# Choosing a strip width for a chip-to-chip line

**The need.** A metal strip on an interposer, the wiring layer that joins chips in one package, carries signals from 0.5 to 60 GHz. At the launch point, a forward wave of 100 mV amplitude must carry a current of at least 1 mA at every frequency in this band. Space is short, so the strip should be as narrow as the need allows, in whole micrometres.

**The quantity to watch.** In a wave running one way along a line, the ratio of voltage to current is the characteristic impedance $Z_c$. The need therefore reads $|Z_c| \le 100\ \Omega$.

The curves below are calculated for a uniform line with a strip 1.2 µm thick. The height of the dielectric is scaled with the width, so that the lossless impedance $Z_0$ stays at 60 Ω. A wider strip thus costs height as well as area.

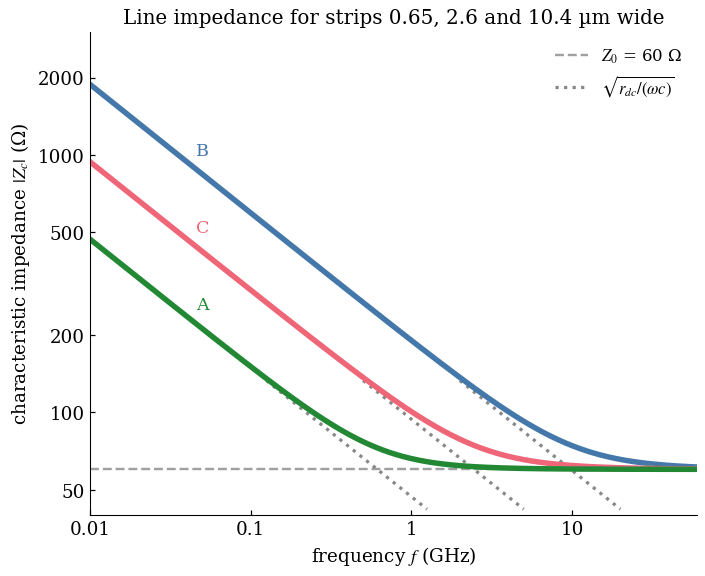

**Which end of the band decides?** Every solid curve falls towards the right, so the lowest frequency sets the width. At the far right the three curves nearly merge, and extra metal buys almost nothing there.

**The scaling.** Go along the 100 Ω level and compare where the three curves cross it. The crossings are evenly spaced on the logarithmic axis: each fourfold increase in width divides the crossing frequency by about four. What fixes $|Z_c|$ is the ratio of resistance to inductive reactance,

$$q=\frac{r}{\omega l},\qquad |Z_c|\approx Z_0\,(1+q^2)^{1/4},$$

where $r$ and $l$ are resistance and inductance per length and $\omega$ is the angular frequency. While current fills the metal, $r$ goes as $1/w$, with $w$ the width. With $l$ held fixed, $q$ then depends only on the product $wf$, where $f$ is the frequency. One curve is enough to design for any width in this regime.

**The choice.** Take the middle curve, C, which belongs to the 2.6 µm strip. Read the frequency at which it crosses 100 Ω and call it $f_{100}$. The narrowest strip that meets the need at 0.5 GHz is

$$w_{\min}=2.6\ \text{µm}\times\frac{f_{100}}{0.5\ \text{GHz}}\approx 5.2\ \text{µm}.$$

Curve B, for 0.65 µm, gives the same answer within reading accuracy if you use its own width and crossing.

**Choose 6 µm.**

**The margin.** The strip is 15% wider than the minimum, but the impedance gains less than that. At 100 Ω, $q^2=(100/60)^4-1=6.72$. Widening from 5.2 to 6 µm divides $q^2$ by $(6/5.2)^2=1.33$, leaving 5.04, so

$$|Z_c|\approx 60\ \Omega\times(6.04)^{1/4}\approx 94\ \Omega.$$

That is 6% below the limit, or 1.06 mA for 100 mV. Part of this is already spoken for: the calculation leaves out the magnetic field inside the metal, which can add up to 0.05 nH/mm to the line's 0.374 nH/mm. The full addition would raise 94 Ω to about 95 Ω. The 6 µm strip still passes, with 5% in hand.

**Where the rule bends.** At high frequency, current crowds towards the metal surface. Resistance then rises with frequency and no longer goes simply as $1/w$. At 0.5 GHz the skin depth is about 3 µm, well above the strip's thickness, so the rule is safe for this choice. It would be less reliable for a limit close to 60 Ω, which the narrow strips reach only at many gigahertz.

**Now a new case.** Suppose the band must start at 0.05 GHz, but half the current, 0.5 mA, is enough. The limit becomes 200 Ω. Find where curve C crosses that level, multiply the frequency by 2.6 µm and divide by 0.05 GHz. You should arrive at just under 12 µm, before any margin.

Up here the curves are nearly straight, with $|Z_c|\propto 1/\sqrt{wf}$. This sets the price of later changes: starting the band at half the frequency doubles the width, while halving the allowed impedance costs four times the width, and more once the curves start to flatten. Going from 200 to 100 Ω already takes a factor of about 4.3. For a limit below the dashed line, no width will do as long as the dielectric height grows with the strip. $Z_0$ itself has to come down, for instance by widening the strip while the height stays put.

The calculation behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
